# Margin comments on the Kirkwood-Buff formula for the surface tension

**1. "Consider a liquid in contact with its vapour."** *What is being assumed?*

There are $N$ identical classical particles of mass $m$ at temperature $T$, with $\beta=1/k_BT$. They occupy a box of sides $L,L,H$, periodic in all three directions, with volume $V=L^2H$. The potential energy is a sum over pairs,
$$U=\sum_{i<j}u(r_{ij}),$$
where $r_{ij}$ is the distance to the nearest periodic image. The pair potential $u$ vanishes beyond a range smaller than half of the shortest side. It is differentiable until comment 10, which admits jumps.

The liquid forms a slab normal to $z$, with vapour on both sides. It therefore has two planar faces, each of area $A=L^2$. The faces are far enough apart that bulk liquid lies between them on one side and bulk vapour on the other. The box is large enough for the free energy to consist of bulk terms and terms proportional to $A$.

**2. "The surface tension is the derivative of the free energy with respect to area."** *Which derivative, and of how many surfaces?*

With two planar faces the Helmholtz free energy is
$$F=-pV+\mu N+2\gamma A .$$
For one component in two-phase equilibrium across a planar face, the pressure $p$, the chemical potential $\mu$ and the tension $\gamma$ are fixed by $T$. Hence
$$\left(\frac{\partial F}{\partial A}\right)_{N,V,T}=2\gamma. \tag{1}$$
The volume has to stay fixed while the area changes; otherwise a term in $p$ would enter. The factor 2 counts the faces.

**3. "Stretch the box."** *Why these exponents?*

Let $\xi$ be a small dimensionless stretch, and let primed coordinates run over the original box:
$$x=(1+\xi)^{1/2}x',\qquad y=(1+\xi)^{1/2}y',\qquad z=(1+\xi)^{-1}z'.$$
The area becomes $A(1+\xi)$. The Jacobian for one particle is
$$(1+\xi)^{1/2}(1+\xi)^{1/2}(1+\xi)^{-1}=1,$$
so the volume is unchanged. At $\xi=0$ we have $dA/d\xi=A$, and (1) becomes
$$\left.\frac{dF}{d\xi}\right|_{0}=2\gamma A. \tag{2}$$
The periodic images are stretched by the same factors, so the rule for coordinates is also the rule for separations between images.

**4. "The kinetic part drops out."** *Where does it go?*

The partition function is
$$Z=\frac{Q}{N!\,\Lambda^{3N}},\qquad \Lambda=\frac{h}{\sqrt{2\pi mk_BT}},\qquad Q=\int e^{-\beta U}\,d^{3N}r .$$
The momentum integrals gave $\Lambda$, which does not contain the shape of the box.

The same cancellation can be seen term by term. If the coordinates are scaled, the conjugate momenta scale inversely: $p_x=(1+\xi)^{-1/2}p_x'$, likewise for $y$, and $p_z=(1+\xi)p_z'$. The kinetic energy of one particle then has the derivative
$$\left.\frac{dK}{d\xi}\right|_0=\frac{-p_x^2-p_y^2+2p_z^2}{2m}.$$
By equipartition each $p_\alpha^2/2m$ averages to $k_BT/2$, and the sum is $(-1-1+2)k_BT/2=0$.

**5. "Differentiate the partition function."** *The limits of integration depend on the stretch; what happens to them?*

In primed coordinates the limits are fixed and the Jacobian is 1. The stretch is left in the distances alone:
$$Q(\xi)=\int_{\text{original box}}e^{-\beta U(\xi)}\,d^{3N}r' .$$
With $F=-k_BT\ln Z$,
$$\left.\frac{dF}{d\xi}\right|_0=-\frac{k_BT}{Q}\left.\frac{dQ}{d\xi}\right|_0=\left\langle\left.\frac{dU}{d\xi}\right|_0\right\rangle. \tag{3}$$

For one pair with separation $(x_{12},y_{12},z_{12})$ at $\xi=0$,
$$r^2(\xi)=(1+\xi)(x_{12}^2+y_{12}^2)+(1+\xi)^{-2}z_{12}^2 .$$
Differentiating both sides at $\xi=0$ gives
$$2r_{12}\frac{dr}{d\xi}=x_{12}^2+y_{12}^2-2z_{12}^2=r_{12}^2-3z_{12}^2 .$$
The chain rule for $u(r)$, together with (2) and (3), yields
$$2\gamma A=\left\langle\sum_{i<j}\frac{r_{ij}^2-3z_{ij}^2}{2r_{ij}}\,u'(r_{ij})\right\rangle. \tag{4}$$

**6. "Introduce the pair density."** *Which normalisation, and where is the slab?*

The pair density counts ordered pairs:
$$\rho_2(\mathbf r_1,\mathbf r_2)=\Big\langle\sum_{i\ne j}\delta(\mathbf r_1-\mathbf r_i)\,\delta(\mathbf r_2-\mathbf r_j)\Big\rangle .$$
Each unordered pair appears twice in it, so for a symmetric pair function $\varphi$
$$\Big\langle\sum_{i<j}\varphi(\mathbf r_{ij})\Big\rangle=\frac12\int d^3r_1\int d^3r_{12}\;\varphi(\mathbf r_{12})\,\rho_2 .$$

In a periodic box the slab can drift along $z$, and averaging over the drift would wash out its profile. The sum in (4) contains separations alone, so a rigid shift of a configuration does not alter it. Each configuration may therefore be shifted until the centre of its slab lies at a fixed height. From here on $\rho_2$ is the pair density in that frame.

Translations along the face, and axial symmetry about $z$ in a wide box, reduce its arguments to $z_1$, $z_2=z_1+z_{12}$ and $r_{12}$. The integral over $x_1,y_1$ gives $A$, which cancels:
$$2\gamma=\frac14\int_{\text{box}}dz_1\int d^3r_{12}\;\frac{r_{12}^2-3z_{12}^2}{r_{12}}\,u'(r_{12})\,\rho_2(z_1,z_2,r_{12}). \tag{5}$$
One factor $1/2$ comes from the stretch and the other from the double counting of pairs.

**7. "Hence the surface tension."** *How does one pass from two faces to one?*

Write $c=z_{12}/r_{12}$ for the cosine of the angle to the normal. Then
$$\frac{r_{12}^2-3z_{12}^2}{r_{12}}=r_{12}(1-3c^2).$$
If $z_1$ lies in a bulk phase, farther from both faces than the range of $u$, then $\rho_2$ depends on $r_{12}$ alone. The angular integral is then
$$2\pi\int_{-1}^{1}(1-3c^2)\,dc=0 .$$
Bulk liquid and bulk vapour contribute nothing, and (5) is a sum of two separate contributions, one from each face. Reflection through the mid-plane of the slab leaves every distance unchanged and exchanges the faces, so the two contributions are equal. Restricting $z_1$ to a path from one bulk phase to the other through a single face gives the Kirkwood-Buff formula:

$$\boxed{\;\gamma=\frac14\int dz_1\int d^3r_{12}\;\frac{r_{12}^2-3z_{12}^2}{r_{12}}\,u'(r_{12})\,\rho_2(z_1,z_2,r_{12})\;} \tag{6}$$

The premises used are classical statistics, pair potentials of finite range, and two-phase equilibrium across a planar face.

**8. "For a sharp interface the integrals can be done."** *What does the geometry contribute?*

Take as a closure a liquid of uniform number density $\rho$ at $z>0$ and vacuum at $z<0$, with the pair structure of the bulk liquid right up to the face:
$$\rho_2=\rho^2\,\Theta(z_1)\,\Theta(z_2)\,g(r_{12}),$$
where $\Theta$ is the unit step and $g$ the radial distribution function. This is an assumption about $\rho_2$, not a consequence of (6).

Fix $r_{12}=r$ and let $z_1$ run from 0 to a depth $\ell>r$. For $c\ge0$ the second particle is inside the liquid for every $z_1$, and the allowed length is $\ell$. For $c<0$ the condition $z_1+rc>0$ leaves the length $\ell+rc$. The geometric factor is
$$2\pi\left[\int_0^1(1-3c^2)\,\ell\,dc+\int_{-1}^0(1-3c^2)(\ell+rc)\,dc\right].$$
The terms in $\ell$ cancel by comment 7. The remainder is
$$2\pi r\int_{-1}^0(c-3c^3)\,dc=2\pi r\left(-\frac12+\frac34\right)=\frac{\pi r}{2}.$$
The volume element supplies $r^2dr$ and the kernel supplies another $r$, so (6) becomes
$$\gamma=\frac{\pi}{8}\,\rho^2\int_0^\infty r^4u'(r)\,g(r)\,dr. \tag{7}$$

**9. "The prefactor is easily checked."** *By which independent route?*

Let $u$ be smooth, bounded and so weak that first order in $u$ suffices. Let walls that deform with the slab hold it at uniform density. To this order $F=F_0+\langle U\rangle_0$, where $F_0$ belongs to the ideal gas and depends on $N,V,T$ but not on shape, and $\langle\;\rangle_0$ is the average without interaction.

The energy is that of a uniform medium minus the pairs lost across each face. Pairs with one member on either side of a plane contribute, per area,
$$\int_0^\infty r^2u\,dr\;2\pi\int_0^1 rc\,dc=\pi\int_0^\infty r^3u\,dr .$$
For large $N$ the pair density inside the slab is $\rho^2$, and therefore
$$\langle U\rangle_0=\frac{\rho^2}{2}\left[V\int u\,d^3r-2A\,\pi\int_0^\infty r^3u\,dr\right].$$
Its derivative with respect to $A$ at fixed $V$ equals $2\gamma$, so
$$\gamma=-\frac{\pi}{2}\rho^2\int_0^\infty r^3u\,dr=\frac{\pi}{8}\rho^2\int_0^\infty r^4u'\,dr .$$
The last step is an integration by parts; the boundary term $r^4u$ vanishes at both ends. This is (7) with $g=1$, obtained without the stretch of individual pairs.

**10. "For the square well, insert the potential."** *Its derivative does not exist at the jumps; what is to be inserted?*

The square well has a hard core of diameter $\sigma$ and a well of depth $\varepsilon>0$ that ends at $\lambda\sigma$, with $\lambda>1$:
$$u=\infty\;(r<\sigma),\qquad u=-\varepsilon\;(\sigma<r<\lambda\sigma),\qquad u=0\;(r>\lambda\sigma).$$
It is understood as the limit of differentiable potentials, and $\gamma$ as the limit of their tensions.

In $\rho_2$ the factor $e^{-\beta u(r_{12})}$ can be taken out of the integral over the other $N-2$ particles. The remaining integral is continuous in $r_{12}$, because the jumps of the other Boltzmann factors lie on surfaces, which have zero volume in the coordinates being integrated. For the bulk liquid this means
$$g(r)=e^{-\beta u(r)}y(r),\qquad y\ \text{continuous}.$$
Now use
$$u'e^{-\beta u}=-k_BT\,\frac{d}{dr}e^{-\beta u}.$$
With $b=e^{\beta\varepsilon}$, the Boltzmann factor rises from 0 to $b$ at $\sigma$ and falls from $b$ to 1 at $\lambda\sigma$. For any continuous weight $w(r)$ the limit is
$$\int_0^\infty w\,u'g\,dr=k_BT\big[w(\lambda\sigma)(b-1)\,y(\lambda\sigma)-w(\sigma)\,b\,y(\sigma)\big]. \tag{8}$$
With $w=r^4$, equation (7) turns into
$$\gamma=\frac{\pi}{8}\rho^2k_BT\sigma^4\big[\lambda^4(b-1)\,y(\lambda\sigma)-b\,y(\sigma)\big]. \tag{9}$$
The outer edge of the well raises the tension and core contacts lower it.

**11. "The contact values are related by the pressure."** *Which relation removes one of them?*

Apply a uniform stretch to a box filled with bulk liquid: every coordinate is multiplied by $(1+\xi)^{1/3}$, and $V$ by $1+\xi$. Now the Jacobian does contribute, a factor $(1+\xi)^N$ in $Q$. Each distance obeys $dr/d\xi=r/3$ at $\xi=0$. Since $dF/d\xi=-pV$,
$$-pV=-Nk_BT+\frac13\Big\langle\sum_{i<j}r_{ij}u'(r_{ij})\Big\rangle .$$
Inserting the bulk pair density $\rho^2g$ gives
$$p=\rho k_BT-\frac{2\pi}{3}\rho^2\int_0^\infty r^3u'g\,dr ,$$
and (8) with $w=r^3$ gives
$$p=\rho k_BT\left\{1+\frac{2\pi}{3}\rho\sigma^3\big[b\,y(\sigma)-\lambda^3(b-1)\,y(\lambda\sigma)\big]\right\}.$$

The closure of comment 8 sets the vapour density to zero, so the vapour pressure is zero. Equal pressures on both sides of a planar face then require $p=0$ in the liquid:
$$g(\sigma^+)=b\,y(\sigma)=\lambda^3(b-1)\,y(\lambda\sigma)-\frac{3}{2\pi\rho\sigma^3}. \tag{10}$$
Substitution in (9) gives
$$\gamma=\frac{\pi}{8}\rho^2k_BT\sigma^4\,\lambda^3(\lambda-1)(b-1)\,y(\lambda\sigma)+\frac{3}{16}\rho k_BT\sigma. \tag{11}$$
Both terms are positive, because $\lambda>1$, $b>1$ and $y(\lambda\sigma)>0$.

**12. "As an example."** *A square-well model of liquid carbon tetrafluoride.*

Each molecule is replaced by one spherical particle. The temperature is 150 K. The assumed model parameters are a core diameter $\sigma=$ 0.40 nm, a range ratio $\lambda=$ 1.5, a well depth $\varepsilon=$ 16 meV, a liquid density $\rho=$ 11 nm$^{-3}$ and a value $y(\lambda\sigma)=$ 0.40 at the edge of the well.

The Boltzmann factor in the well is $b=$ 3.45, and the reduced density is $\rho\sigma^3=$ 0.704. Equation (10) then gives the contact value $g(\sigma^+)=$ 2.63, which is positive, as a pair distribution requires.

The first term of (11) is 0.00416 N/m and the second is 0.00171 N/m. Their sum is the surface tension of the model under the sharp-interface closure:
$$\gamma=\text{0.00587}\ \text{N/m}.$$

The plot below resolves this tension by the depth $z_1$ of the first particle: it shows the integrand of (6) after integration over $\mathbf r_{12}$, for $T=$ 150 K and the model parameters above, so that the area under the sum is $\gamma$. Just below the face the core contacts outweigh the outer edge of the well and the sum is negative; deeper down it turns positive and peaks at $z_1=\sigma$. Beyond $\lambda\sigma=$ 0.60 nm nothing is left, as comment 7 requires of the bulk liquid.

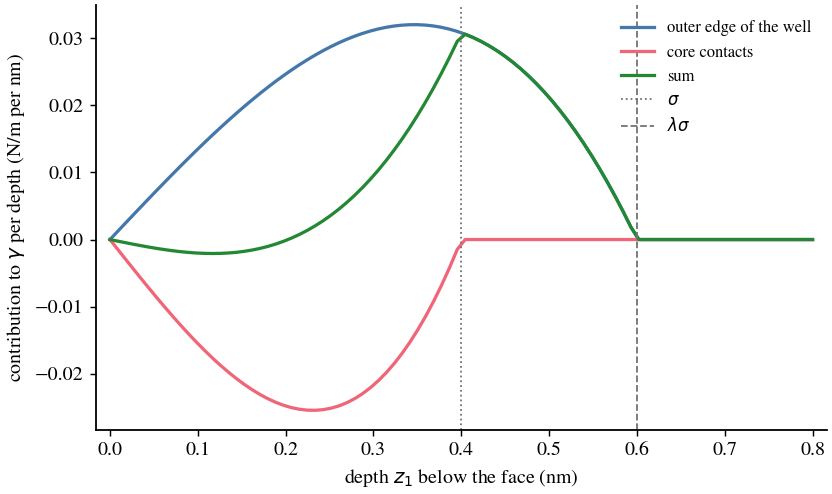

